CHOLESKY ORTHONORMALISATION AND THE CEILING ON THE CHEBYSHEV FILTER DEGREE

Premises and notation

H is a Hermitian n × n matrix with eigenvalues λ₁ ≤ … ≤ λ_n. A block X is an n × N matrix of rank N, with 2 ≤ N < n. A dagger denotes the conjugate transpose and ‖·‖ the spectral norm. The largest and smallest singular values of X are σ₁ and σ_N, and κ = σ₁/σ_N is its condition number.

One Cholesky pass forms G = X†X, factors it as R†R with R upper triangular and of positive diagonal, and sets Q = XR⁻¹. Its orthogonality error is ω = ‖Q†Q − I‖.

Rounding is described by a backward-error model with unit roundoff u and a constant c, which contains the dependence on n and N and satisfies cu ≪ 1. The computed factor obeys

R†R = G + E,  E = E†,  ‖E‖ ≤ cuσ₁².  (1)

The pass breaks down if G + E is not positive definite. Q denotes XR⁻¹ with this R, and the computed solution Q̂ of the triangular system obeys

Q̂R = X + F,  ‖F‖ ≤ cu‖Q̂‖‖R‖.  (2)

The filter damps an interval [a, b] of width W = b − a > 0, where λ₁ < λ_N ≤ a ≤ λ_(N+1) and b ≥ λ_n. With T_m the Chebyshev polynomial of degree m, it turns a block X₀ with orthonormal columns into

X = T_m(g(H))X₀,  g(λ) = (a + b − 2λ)/W.  (3)

The filter itself is taken to be free of rounding. The depth of level i ≤ N below the damped interval is d_i = a − λ_i.

Question 1. Find the dimensionless groups of the problem.

Solution. Under X → βX with β > 0, both G and the bound on E scale by β², R scales by β, and Q is unchanged. The size of X therefore drops out. The ratio of the allowed perturbation to the smallest eigenvalue of G is

η = cuσ₁²/σ_N² = cuκ².  (4)

A shift or a positive rescaling of all energies leaves g unchanged. Energies thus enter through the ratios δ_i = d_i/W, with g(λ_i) = 1 + 2δ_i. Put g(λ_i) = cosh γ_i and use cosh γ = 1 + 2 sinh²(γ/2). The amplification of level i ≤ N is then

t_i = T_m(g(λ_i)) = cosh(mγ_i),  γ_i = 2 arsinh √δ_i.  (5)

Levels in [a, b] have |g| ≤ 1 and hence |T_m| ≤ 1. The controlling groups are η for the orthonormalisation, and mγ₁ and mγ_N for the filter. Write Δ = γ₁ − γ_N.

Question 2. Bound the error of one pass and locate the breakdown.

Solution. For any vector y ≠ 0, (1) and (4) give |y†Ey| ≤ η y†Gy. For η < 1 the matrix G + E is therefore positive definite. With w = Ry,

w†Q†Qw / w†w = y†Gy / y†(G + E)y.

All eigenvalues of Q†Q consequently lie between 1/(1 + η) and 1/(1 − η), so

ω ≤ η/(1 − η),  κ(Q)² ≤ (1 + η)/(1 − η).  (6)

The bound on ω is attained. Let v be a unit eigenvector of G with eigenvalue σ_N², and choose E = −cuσ₁²vv†. The quotient at y = v is then 1/(1 − η).

For η ≪ 1 the worst error is η + η² + …, with leading term cuκ². It reaches 1 at η = 1/2 and diverges as η → 1. For η ≥ 1 the same E gives v†(G + E)v = σ_N²(1 − η) ≤ 0, and the factorisation fails. The threshold from which (1) permits breakdown is

κ_b = (cu)^(−1/2).  (7)

Question 3. Show that a second pass repairs the error, and account for the triangular solve.

Solution. The second pass takes Q as its input. By (4) and (6) its parameter η₂ and its error ω₂ obey

η₂ ≤ cu(1 + η)/(1 − η),  ω₂ ≤ η₂/(1 − η₂),  (8)

provided η₂ < 1. For η ≪ 1 the bound on η₂ is cu(1 + 2η + …). For η close to 1 it grows as 2cu/(1 − η). Throughout η ≤ 1/2,

ω₂ ≤ 3cu/(1 − 3cu).

Two passes thus give an error of order u even where the first leaves an error of order one. We take η = 1/2 as the working limit for two passes.

For the triangular solve, (2) gives Q̂ − Q = FR⁻¹. Hence ‖Q̂ − Q‖ ≤ ρ‖Q̂‖ with ρ = cuκ(R), and (1) gives κ(R)² ≤ κ²(1 + cu)/(1 − η). For small η this adds at most 2cuκ to ω at first order. The ratio of this term to η is 2/κ, so the Gram-matrix term dominates the bound for κ ≫ 2.

For η ≤ 1/2 we have ρ ≤ √(cu(1 + cu)) ≪ 1. The first solve then changes κ(Q) by a relative amount of order ρ, and the second solve, whose factor has a condition number of order one, adds an error of order cu. The repair to order u survives both.

The first solve can also tilt the column space by an angle of order ρ. The second pass multiplies by an invertible matrix from the right, which preserves the column space, so it does not undo that tilt.

Question 4. Find the condition number of a filtered block.

Solution. In the eigenbasis of H, let C be the upper N × N part of X₀ and D the remainder. Let s ≤ 1 be the smallest singular value of C. Call the block generic if s > 0 and no entry in the first row of C vanishes. The filtered block has upper part TC and lower part T′D, where T = diag(t₁, …, t_N) and T′ is diagonal with ‖T′‖ ≤ 1.

No level is amplified by more than t₁, and the first row of TC has norm at least st₁. Therefore st₁ ≤ σ₁ ≤ t₁.

Every unit vector y has ‖Xy‖ ≥ ‖TCy‖ ≥ st_N. There is also a unit y for which the first N − 1 components of Cy vanish, and for it ‖Xy‖ ≤ t_N. Therefore st_N ≤ σ_N ≤ t_N. Dividing the two results gives

sK ≤ κ ≤ K/s,  K = t₁/t_N = cosh(mγ₁)/cosh(mγ_N).  (9)

The factor s does not depend on m, so K carries the growth of κ with the degree.

The prefactor has a limit if λ₁ < λ₂ and λ_(N−1) < λ_N < a. Let e_i be the coordinate vectors. As m → ∞, TC/t₁ tends to e₁e₁†C and t_N(TC)⁻¹ tends to C⁻¹e_Ne_N†. The lower part adds at most 1 to each squared singular value, while σ_N grows without bound. Hence

κ/K → A = ‖e₁†C‖ ‖C⁻¹e_N‖.  (10)

Question 5. Expand K in its regimes and derive the ceiling on the degree.

Solution. For small y, ln cosh y = y²/2 − y⁴/12 + …; for large y, ln cosh y = y − ln 2 + exp(−2y) + …. There are three regimes.

Regime I, mγ₁ ≪ 1:
ln K = m²(γ₁² − γ_N²)/2 − m⁴(γ₁⁴ − γ_N⁴)/12 + ….

Regime II, mγ_N ≪ 1 ≪ mγ₁:
ln K = mγ₁ − ln 2 − m²γ_N²/2 + exp(−2mγ₁) + ….

Regime III, mγ_N ≫ 1:
ln K = mΔ − exp(−2mγ_N) + exp(−2mγ₁) + ….

The crossovers lie at m ≈ 1/γ₁ and m ≈ 1/γ_N. Regime II requires γ_N ≪ γ₁.

Let η* be the largest accepted value of η. It is 1/2 for two passes. For one pass with tolerance ω ≤ τ, (6) gives η* = τ/(1 + τ). Assume η* > cu, treat m as continuous, and use the estimate κ = K. The ceiling m* is then defined by

ln K(m*) = L,  L = ½ ln[η*/(cu)].  (11)

The derivative of ln K is γ₁ tanh(mγ₁) − γ_N tanh(mγ_N), which is positive for m > 0. Since ln K starts at zero and is unbounded, the root is unique. The largest admissible degree is its integer part.

Writing each hyperbolic cosine in exponentials gives

ln K = mΔ − ln{[1 + exp(−2mγ_N)]/[1 + exp(−2mγ₁)]}.

The last logarithm lies between 0 and ln 2, so in every regime

L/Δ ≤ m* ≤ (L + ln 2)/Δ.  (12)

Now invert each expansion by inserting its leading solution into its first correction. In regime I,

m* ≈ √[2L/(γ₁² − γ_N²)] · {1 + L(γ₁² + γ_N²)/[6(γ₁² − γ_N²)]}.  (13)

In the other two regimes take L ≫ 1 and drop exp(−2m*γ₁), which is at most exp(−2L) times exp(−2m*γ_N) by (12). Regime II gives

m* ≈ m₀[1 + m₀γ_N²/(2γ₁)],  m₀ = (L + ln 2)/γ₁.  (14)

For γ_N = 0, (11) has the closed solution m* = arcosh(exp L)/γ₁. Regime III gives

m* ≈ [L + exp(−2Lγ_N/Δ)]/Δ.  (15)

The ceiling passes from regime II to regime III where m*γ_N = 1. By (11) this happens at

γ₁/γ_N = Λ,  Λ = arcosh(exp(L) cosh 1).  (16)

In regime III the arithmetic and the starting block enter through logarithms. Halving u adds ln 2/(2Δ) to m*. The same increment separates the two-pass ceiling, η = 1/2, from the breakdown threshold, η = 1.

Using (10) in place of κ = K replaces L by L − ln A. Using the upper bound in (9) replaces L by L + ln s and gives a ceiling guaranteed for every block with that s. If c ∝ N^p and s ∝ N^(−q), with the spectral edges fixed, each doubling of N lowers this guaranteed ceiling by (p/2 + q) ln 2/Δ.

Question 6. How do the ceiling and the gain per cycle scale with the energies?

Solution. Take regime III with m* ≈ L/Δ, and hold c, u and η*, and hence L, fixed as the energies vary. The two expansions of (5) are

γ = 2√δ (1 − δ/6 + …) for δ ≪ 1,
γ = ln(4δ) + 1/(2δ) + … for δ ≫ 1.

They cross over at δ ≈ 1, where the depth of the level equals the damped width.

Wide damped interval, W ≫ d₁. Subtract the small-δ forms and factor √d₁ − √d_N out of the difference of cubes. This gives

m* ≈ L√W/[2(√d₁ − √d_N)] · [1 + (d₁ + √(d₁d_N) + d_N)/(6W)].  (17)

At fixed L the ceiling grows as √W. If also d_N ≪ d₁, the leading factor becomes (L/2)√(W/d₁) · [1 + √(d_N/d₁) + …], and a deeper lowest level lowers the ceiling as 1/√d₁.

Narrow damped interval, W ≪ d_N. The large-δ forms give

Δ = ln(d₁/d_N) − (W/2)(1/d_N − 1/d₁) + ….

As W → 0 the ceiling tends to the constant L/ln(d₁/d_N).

Narrow block, B = λ_N − λ₁ ≪ d_N. From (5), ∂γ/∂d = 1/√[d(d + W)]. Taylor expansion about d_N gives

Δ = B/√[d_N(d_N + W)] · {1 − B(2d_N + W)/[4d_N(d_N + W)] + …}.

The ceiling diverges as 1/B, because all wanted levels are then amplified alike. The correction becomes of order one at B ≈ d_N.

Small d_N. For W ≫ d₁ we have γ₁/γ_N ≈ √(d₁/d_N), with d₁ = B + d_N. The crossover (16) then lies at

d_N ≈ B/(Λ² − 1).  (18)

For d_N well below this value, (14) replaces (15).

Gain per cycle. The tangent of the largest angle between the block and the space of the N lowest eigenvectors is ‖DC⁻¹‖. The filter replaces DC⁻¹ by T′DC⁻¹T⁻¹, and multiplication of the block by R⁻¹ leaves this matrix unchanged. One cycle of filtering and orthonormalisation therefore divides the tangent by at least t_N, apart from the tilt found in Question 3. At the ceiling in regime III,

ln t_N ≈ Lγ_N/Δ − ln 2 → L√d_N/(√d₁ − √d_N) − ln 2 for W ≫ d₁.  (19)

The width W cancels in the limit. The number of such cycles that guarantees a given reduction is thus independent of W at leading order, while the number of applications of H per cycle grows as √W.

Question 7. What changes when the columns are close to eigenvectors?

Solution. Rescaling the columns of X by positive factors rescales the columns of R by the same factors and leaves Q unchanged. Add the premise that each error E_ij scales with the product of the norms of columns i and j. Then (1) and (6) apply to the block with normalised columns, whose condition number we call κ_s.

Column j of a filtered generic block has a norm between t₁|C_1j| and t₁. Normalisation therefore changes κ by at most the factor 1/min|C_1j|, which is independent of m. This factor is large when some column has little overlap with the lowest state.

To follow that limit, take N = 2 and D = 0, and let C be a rotation through an angle ε with 0 < ε ≤ π/4. After division by t_N the filtered columns are (K cos ε, −sin ε) and (K sin ε, cos ε). Their scalar product is (K² − 1) sin ε cos ε and their determinant is K. The angle θ between them therefore obeys

cot θ = ½(K − 1/K) sin 2ε.

The normalised Gram matrix has eigenvalues 1 ± cos θ, so κ_s = cot(θ/2). Since ½(κ_s − 1/κ_s) = cot θ,

sinh(ln κ_s) = sin 2ε · sinh(ln K).  (20)

Full mixing, ε = π/4, gives κ_s = K. In general κ_s = z + √(1 + z²) with z = cot θ, and z ≈ εK for ε ≪ 1 and K ≫ 1. Thus

κ_s = 1 + z + z²/2 + … for z ≪ 1,
κ_s = 2z + 1/(2z) + … for z ≫ 1.

The crossover lies at K ≈ 1/ε. In (11), L is replaced by arsinh(sinh L/sin 2ε), which for L ≫ 1 is L + ln(1/sin 2ε). In regime III the ceiling rises by ln(1/sin 2ε)/Δ.

Question 8. Evaluate the results for a model of GaN with deep N 2s and Ga 3d levels.

Solution. The gap of the model is set to the compiled value for wurtzite GaN, 3.44 eV at 300 K (Wing 2021). The other parameters are assumed, and all the results below belong to the model. Measured downward from the valence-band top, the N 2s group is assumed to end at 16 eV, the Ga 3d group at 13 eV and the upper valence band at 7 eV. We further assume W = 500 eV and c = 1.

Double precision has u = 2⁻⁵³ = 1.11 × 10⁻¹⁶, and single precision has u = 2⁻²⁴ = 5.96 × 10⁻⁸. By (7), κ_b is 9.49 × 10⁷ and 4096 respectively. For two passes, L is 18.02 in double and 7.971 in single precision.

For one pass with τ = 1 × 10⁻¹⁰, double precision gives L = 6.855. In single precision this tolerance has η* < cu, so the bound (6) cannot certify it for any block.

Consider four cases, all with the same W.

Case 1: the block holds all occupied states, and a is the conduction-band bottom.
Case 2: as case 1, with the N 2s group absent from H.
Case 3: as case 1, with both deep groups absent from H.
Case 4: as case 1, with empty states added up to λ_N = a, an assumed 2 eV above the conduction-band bottom.

Equation (5) gives the rates:

Case | d₁ (eV) | d_N (eV) | γ₁ | γ_N
1 | 19.44 | 3.44 | 0.392 | 0.166
2 | 16.44 | 3.44 | 0.361 | 0.166
3 | 10.44 | 3.44 | 0.288 | 0.166
4 | 21.44 | 0 | 0.411 | 0

The roots m* of (11) are:

Case | two passes, double | two passes, single | one pass, double
1 | 79.7 | 35.2 | 30.3
2 | 92.4 | 40.9 | 35.2
3 | 147.4 | 65.2 | 56.1
4 | 45.5 | 21.1 | 18.4

Regimes. In case 1 the crossovers in degree lie at 1/γ₁ = 2.55 and 1/γ_N = 6.03. All ceilings of cases 1 to 3 exceed four times the latter, which places them in regime III. For B = 16 eV and two passes, the crossover (18) lies at d_N = 0.0438 eV in double and 0.196 eV in single precision, both below a tenth of the gap. Case 4 has γ_N = 0 and lies in regime II.

Deep levels. With two passes in double precision, removing both deep groups raises the ceiling by a factor of 1.85. Removing the Ga 3d group while keeping N 2s changes neither λ₁ nor λ_N, so at fixed W it leaves K and m* unchanged. Extending the block to the edge of the damped interval, as in case 4, lowers the ceiling to a fraction 0.571 of that in case 1.

A fixed degree. In case 1 with m = 40, K = 8480. Double precision gives η = 7.99 × 10⁻⁹; the bound on ω is 7.99 × 10⁻⁹ after one pass, and the bound (8) is 1.11 × 10⁻¹⁶ after two. Single precision gives η = 4.29, which exceeds 1, so breakdown is permitted.

Shifts of the ceiling. In case 1, Δ = 0.226, and the breakdown threshold lies 1.53 degrees above the two-pass ceiling. For an assumed s = 0.1, the guaranteed two-pass ceiling in double precision is 69.5 in place of 79.7. In the two-state block of Question 7, with the rates of case 1 and an assumed ε = 0.001, the ceiling rises to 107.2.

Scaling with W. For case 1 with two passes in double precision:

W (eV) | root of (11) | leading factor of (17) | (17) with correction | t_N at m*
125 | 41.0 | 39.4 | 41.1 | 3.8 × 10⁵
500 | 79.7 | 78.9 | 79.7 | 2.7 × 10⁵
2000 | 158.2 | 157.8 | 158.2 | 2.5 × 10⁵

The corrected form of (17) agrees with the root to within 1% in all three rows. Each quadrupling of W nearly doubles the ceiling, while the guaranteed gain per cycle falls towards the limit t_N = 2.4 × 10⁵ given by (19).

The width W is varied continuously in the figure, which shows the two-pass ceiling of case 1 in double precision at fixed d₁ = 19.44 eV, d_N = 3.44 eV and L = 18.02. For W ≫ d₁ the root of (11) follows the √W law of (17), and the correction keeps the approximation close down to W ≈ d₁. For narrower intervals both forms of (17) fail, and the ceiling levels off towards L/ln(d₁/d_N) = 10.4.

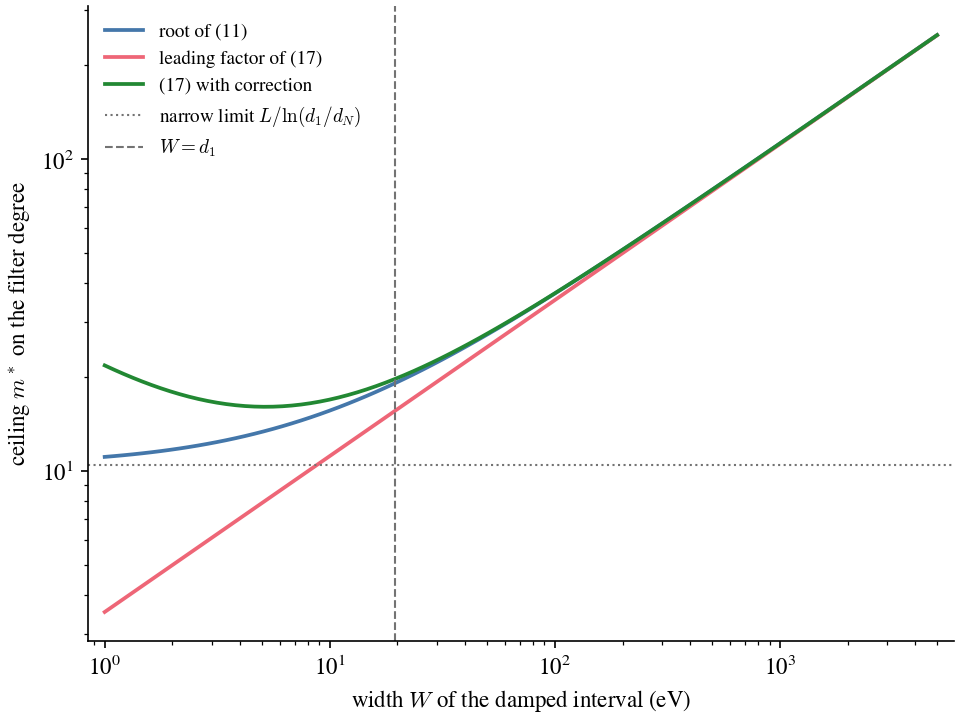

